**Emitter saturation current from the inverse-lifetime slope**

**Statement.** A silicon wafer of thickness W has identical polysilicon-on-oxide contacts on both faces. For a flat excess density Δn = Δp,

1/τ_eff − 1/τ_Auger = 1/τ_SRH + β(N_dop + Δn), β = 2J₀/(q nᵢ² W).

Where τ_SRH is constant, the slope of the left side against Δn is β, and each face has

J₀ = (q nᵢ² W/2) × slope.

**Conventions.** N_dop denotes n₀ + p₀, which tends to the net ionised dopant density as nᵢ/N_dop → 0. Each face draws the recombination current density J₀(np/nᵢ² − 1), with n and p taken in the wafer beside the contact. J₀ and nᵢ are constant. Without generation, τ_eff = −Δn/(dΔn/dt). Radiative recombination is left out; a rate BΔn(N_dop + Δn) would add B to the slope and would have to be subtracted as well.

**Smallest model: two cells.** Each half of the wafer is one cell of thickness W/2 with one contact. The excess densities are x and y, the cells exchange a carrier flux v(x − y), and Auger recombination is switched off. Since np − nᵢ² = x(N_dop + x),

dx/dt = −x/τ_SRH − βx(N_dop + x) − (2v/W)(x − y),

and likewise for y with x and y exchanged. The factor 2 in β comes from one face per half thickness.

**Proof in the model.** Subtracting the two equations gives

d(x − y)/dt = −(x − y)[1/τ_SRH + β(N_dop + x + y) + 4v/W].

Equal initial densities therefore stay equal, and v drops out. With x = y = Δn and constant τ_SRH,

dΔn/dt = −AΔn − βΔn², A = 1/τ_SRH + βN_dop.

This equation is linear in 1/Δn. From Δn(0) = m₀ it gives

Δn(t) = A m₀ e^(−At) / [A + βm₀(1 − e^(−At))].

Hence 1/τ_eff = A + βΔn, which is the statement with 1/τ_Auger = 0.

**Numbers.** The model wafer has W = 0.02 cm and N_dop = 10¹⁵ cm⁻³. Assumed parameters are nᵢ = 10¹⁰ cm⁻³, τ_SRH = 0.002 s and J₀ = 10⁻¹⁴ A/cm².

| t (s) | Δn (cm⁻³) | 1/τ_eff (s⁻¹) |
|---|---|---|
| 0 | 2 × 10¹⁶ | 1811 |
| 0.0005 | 9.78 × 10¹⁵ | 1173 |

Both densities exceed 5N_dop. The slope is 6.24 × 10⁻¹⁴ cm³/s, which returns J₀ = 1.00 × 10⁻¹⁴ A/cm².

**Comparison with the general statement.** An Auger rate Δn/τ_Auger in both cells adds 1/τ_Auger to 1/τ_eff at given Δn, and the subtraction removes it. For a rate CΔn³ with assumed C = 10⁻³⁰ cm⁶/s, omitting the subtraction adds C(Δn₁ + Δn₂) to the slope between the two tabulated densities. The apparent J₀ becomes 1.48 × 10⁻¹⁴ A/cm².

The inverse lifetime with the Auger term left in bends upward from the straight line that remains after the subtraction, and at Δn = 2 × 10¹⁶ cm⁻³ it lies 400 s⁻¹ higher. Both are plotted against Δn for the model wafer, with τ_SRH = 0.002 s, J₀ = 10⁻¹⁴ A/cm² and C = 10⁻³⁰ cm⁶/s held fixed. The straight line has slope β and passes through the two tabulated points, which were computed without Auger recombination.

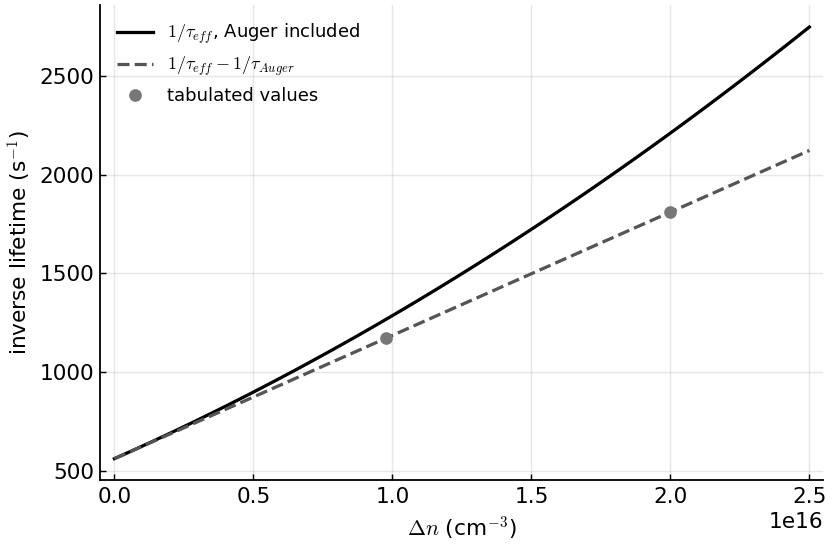

High injection serves to make τ_SRH constant. For one trap level in quasi-steady occupation, with Δn = Δp, Shockley–Read–Hall statistics give

1/τ_SRH = (N_dop + Δn)/[a + (τₙ + τₚ)Δn], a = τₚ(n₀ + n₁) + τₙ(p₀ + p₁).

Here τₙ and τₚ are the capture lifetimes, and n₁ and p₁ are the carrier densities with the Fermi level at the trap. The slope of this term,

[a − N_dop(τₙ + τₚ)]/[a + (τₙ + τₚ)Δn]²,

tends to zero as Δn → ∞, leaving β.